# Low-temperature failure of the Gaussian barrier law

## Premises and conventions

Barriers $P$ are in volts, $q>0$ is the elementary charge, and $\beta=q/(kT)$.

1. The contact consists of patches in parallel. Each has its own barrier $P$, all have the same voltage $V$ across the barrier, and no patch alters its neighbour's barrier.
2. Each patch conducts by thermionic emission, with one Richardson constant $A^*$ for all:
$$J(P)=A^*T^2e^{-\beta P}\left(e^{\beta V}-1\right).$$
3. The area fraction with barrier between $P$ and $P+dP$ is $g(P)\,dP$, where
$$g(P)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(P-P_m)^2}{2s^2}\right],\qquad P\ge P_{\min},$$
with $0<P_{\min}<P_m$. Below $P_{\min}$ there are no conducting patches.
4. $P_m$, $s$ and $P_{\min}$ do not depend on $T$ or $V$.

The Gaussian is not renormalised after the cut. The missing area fraction $\delta$, given below, carries no current.

The area-averaged current density is
$$J=A^*T^2M(\beta)\left(e^{\beta V}-1\right),\qquad M(\beta)=\int_{P_{\min}}^{\infty}g(P)\,e^{-\beta P}\,dP.$$
The apparent barrier is the barrier of a uniform contact with the same $A^*$ and the same current:
$$M=e^{-\beta P_{ap}},\qquad P_{ap}=-\frac{kT}{q}\ln M.$$

Two functions are needed, the normal density and its upper tail:
$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad Q(u)=\int_u^\infty\varphi(t)\,dt=\tfrac12\,\mathrm{erfc}\frac{u}{\sqrt2}.$$

## The simple law

Complete the square in the exponent of $g\,e^{-\beta P}$:
$$-\frac{(P-P_m)^2}{2s^2}-\beta P=-\frac{(P-P_m+\beta s^2)^2}{2s^2}-\beta P_m+\frac{\beta^2s^2}{2}.$$
The integrand is thus a Gaussian of unchanged width $s$, centred at
$$P^*=P_m-\beta s^2,$$
times a factor independent of $P$. Without a cut, the integral over all $P$ gives
$$M_G=\exp\left(-\beta P_m+\frac{\beta^2s^2}{2}\right),\qquad P_G=P_m-\frac{qs^2}{2kT}.$$
This is the Gaussian barrier law. As $T\to0$ it gives $P_G\to-\infty$.

## The cut

Integrate the same shifted Gaussian from $P_{\min}$. With $t=(P-P^*)/s$ the lower limit becomes
$$u=\frac{P_{\min}-P_m+\beta s^2}{s},$$
and therefore
$$\boxed{\frac{J}{J_G}=\frac{M}{M_G}=Q(u)=\frac12\,\mathrm{erfc}\left[\frac{P_{\min}-P_m+qs^2/(kT)}{\sqrt2\,s}\right]}$$
Taking the logarithm,
$$P_{ap}=P_m-\frac{qs^2}{2kT}-\frac{kT}{q}\ln Q(u).$$

Define
$$a=\frac{P_m-P_{\min}}{s},\qquad T_0=\frac{qs^2}{k(P_m-P_{\min})}.$$
Since $\beta s=aT_0/T$,
$$u=\beta s-a=a\left(\frac{T_0}{T}-1\right).$$
The missing area fraction is $\delta=\int_{-\infty}^{P_{\min}}g\,dP=Q(a)$, with $g$ continued below the cut.

## Where the simple law fails

On cooling, $u$ rises and $Q(u)$ falls. The ratio $J/J_G$ decreases from $Q(-a)=1-\delta$ at $T\to\infty$ to zero at $T\to0$. Four temperatures mark the failure.

**Onset.** The simple law's current exceeds the true one by the fraction $1-Q(u)=Q(-u)$ of $J_G$. Choose a tolerance $\eta$ with $\delta<\eta<\tfrac12$ and let $Q(z)=\eta$, so that $0<z<a$. The excess equals $\eta$ when $-u=z$, that is at
$$T_\eta=\frac{T_0}{1-z/a}>T_0.$$
Below $T_\eta$ the tolerance is exceeded.

**$T=T_0$.** Here $u=0$ and $P^*=P_{\min}$: the peak of the integrand reaches the cut. The simple law gives twice the true current.

**$T=T_0/2$.** Here $\beta s=2a$, so $P_G=P_m-as=P_{\min}$ and $u=a$. The simple law gives $1/\delta$ times the true current. Below this temperature $P_G<P_{\min}$. That is impossible for the contact: $e^{-\beta P}\le e^{-\beta P_{\min}}$ on every conducting patch, hence $M<e^{-\beta P_{\min}}$ and $P_{ap}>P_{\min}$.

**$T=T_-$.** The simple law reaches zero barrier at
$$T_-=\frac{qs^2}{2kP_m},$$
and is negative below it. At fixed $s$, a smaller mean barrier raises $T_-$.

## The low-temperature limit

Let $T<T_0$, so $u>0$, and put $R(u)=Q(u)/\varphi(u)$. The exponents combine as
$$-\beta P_m+\frac{\beta^2s^2}{2}-\frac{(\beta s-a)^2}{2}=-\beta P_m+\beta sa-\frac{a^2}{2}=-\beta P_{\min}-\frac{a^2}{2},$$
because $sa=P_m-P_{\min}$. Hence
$$M=e^{-\beta P_{\min}}\,\varphi(a)\,R(u).$$

Bound $R$ from both sides. For $t>u$ we have $t/u>1$, and $\varphi'=-t\varphi$, so
$$Q(u)<\int_u^\infty\frac tu\,\varphi(t)\,dt=\frac{\varphi(u)}{u}.$$
Also $\dfrac{d}{dt}\left(-\dfrac{\varphi}{t}\right)=\left(1+\dfrac1{t^2}\right)\varphi$, so
$$\left(1+\frac1{u^2}\right)Q(u)>\int_u^\infty\left(1+\frac1{t^2}\right)\varphi(t)\,dt=\frac{\varphi(u)}{u}.$$
Together,
$$\frac{1}{u+1/u}<R(u)<\frac1u.$$

Insert this in $P_{ap}=-(kT/q)\ln M$:
$$\frac{kT}{q}\left[\frac{a^2}{2}+\ln\left(\sqrt{2\pi}\,u\right)\right]<P_{ap}-P_{\min}<\frac{kT}{q}\left[\frac{a^2}{2}+\ln\left(\sqrt{2\pi}\left(u+\frac1u\right)\right)\right].$$
As $T\to0$, $u$ grows as $1/T$, and $T\ln(1/T)\to0$. Both bounds vanish:
$$\boxed{P_{ap}\to P_{\min}\quad(T\to0)}$$

Renormalising the cut distribution would replace $M$ by $M/(1-\delta)$ and add $(kT/q)\ln(1-\delta)$ to $P_{ap}$. This also vanishes as $T\to0$, so the limit is the same.

**Barrier from the slope.** A plot of $\ln(J_s/T^2)$ against $\beta$, with $J_s=A^*T^2M$, has the local slope $-P_{sl}$. Since $du/d\beta=s$ and $Q'=-\varphi$,
$$P_{sl}=-\frac{d\ln M}{d\beta}=P_m-\beta s^2+\frac{s}{R(u)}=P_{\min}+s\left[\frac1{R(u)}-u\right].$$
The bounds on $R$ give $0<P_{sl}-P_{\min}<s/u$ for $T<T_0$. This barrier tends to $P_{\min}$ as well.

## Numerical illustration

Take a model Pt/n-Ge contact with assumed mean barrier $P_m=$ 300 mV, assumed spread $s=$ 40 mV and assumed cut $P_{\min}=$ 150 mV. The results are the model's.

Then $a=$ 3.75, the missing area fraction is $\delta=$ 8.84 × 10⁻⁵, and
$$T_0=\frac{qs^2}{k(P_m-P_{\min})}=124\ \mathrm{K}.$$
For the tolerance $\eta=$ 0.05, $z=$ 1.64 and $T_\eta=$ 220 K. The simple barrier crosses $P_{\min}$ at $T_0/2=$ 61.9 K and zero at $T_-=$ 30.9 K.

| $T$ (K) | $T_0/T$ | $J/J_G=Q(u)$ | $P_G$ (mV) | $P_{ap}$ (mV) |
|---|---|---|---|---|
| 300 | 0.413 | 0.986 | 269.1 | 269.4 |
| 124 | 1 | 1/2 | 225.0 | 232.4 |
| 77 | 1.61 | 0.0114 | 179.4 | 209.1 |
| 40 | 3.09 | 2.01 × 10⁻¹⁵ | 67.9 | 184.6 |
| 20 | 6.19 | 1.22 × 10⁻⁸⁴ | -164.2 | 168.8 |

At 300 K the contact is above $T_\eta$, and the simple law meets the tolerance. At 20 K it gives a negative barrier, while $P_{ap}$ lies 18.8 mV above $P_{\min}$. The slope barrier at 20 K is $P_{sl}=$ 152 mV, closer to $P_{\min}$ than $P_{ap}$ is.

The apparent barrier is plotted against temperature, with the cut ($P_{ap}$) and from the simple law ($P_G$), for $P_m=$ 300 mV, $s=$ 40 mV and $P_{\min}=$ 150 mV. The curves nearly coincide at 300 K and separate on cooling. At $T_0/2=$ 61.9 K the simple law crosses $P_{\min}$ and falls on to negative values, while $P_{ap}$ stays above $P_{\min}$.

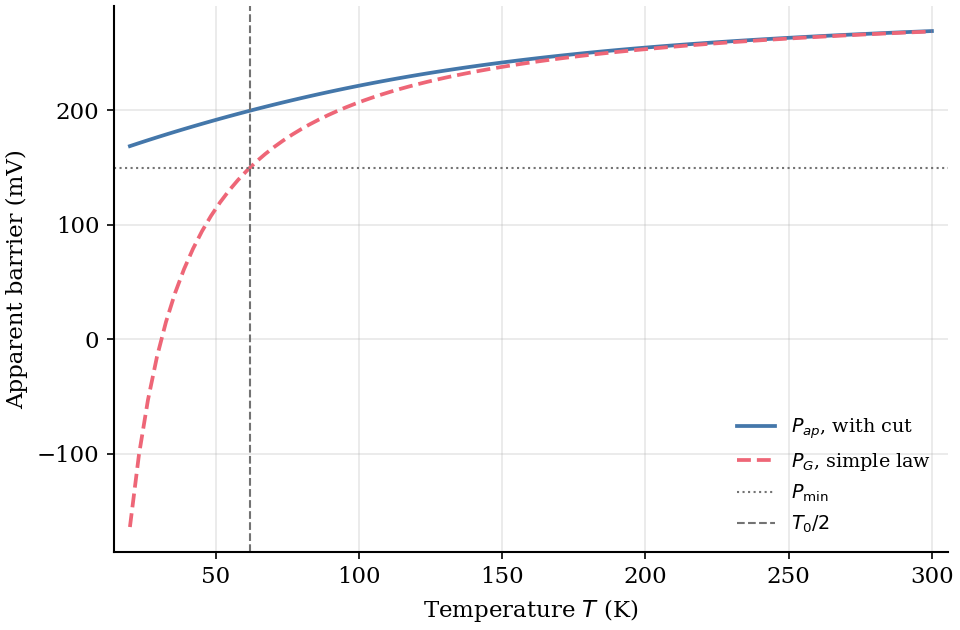

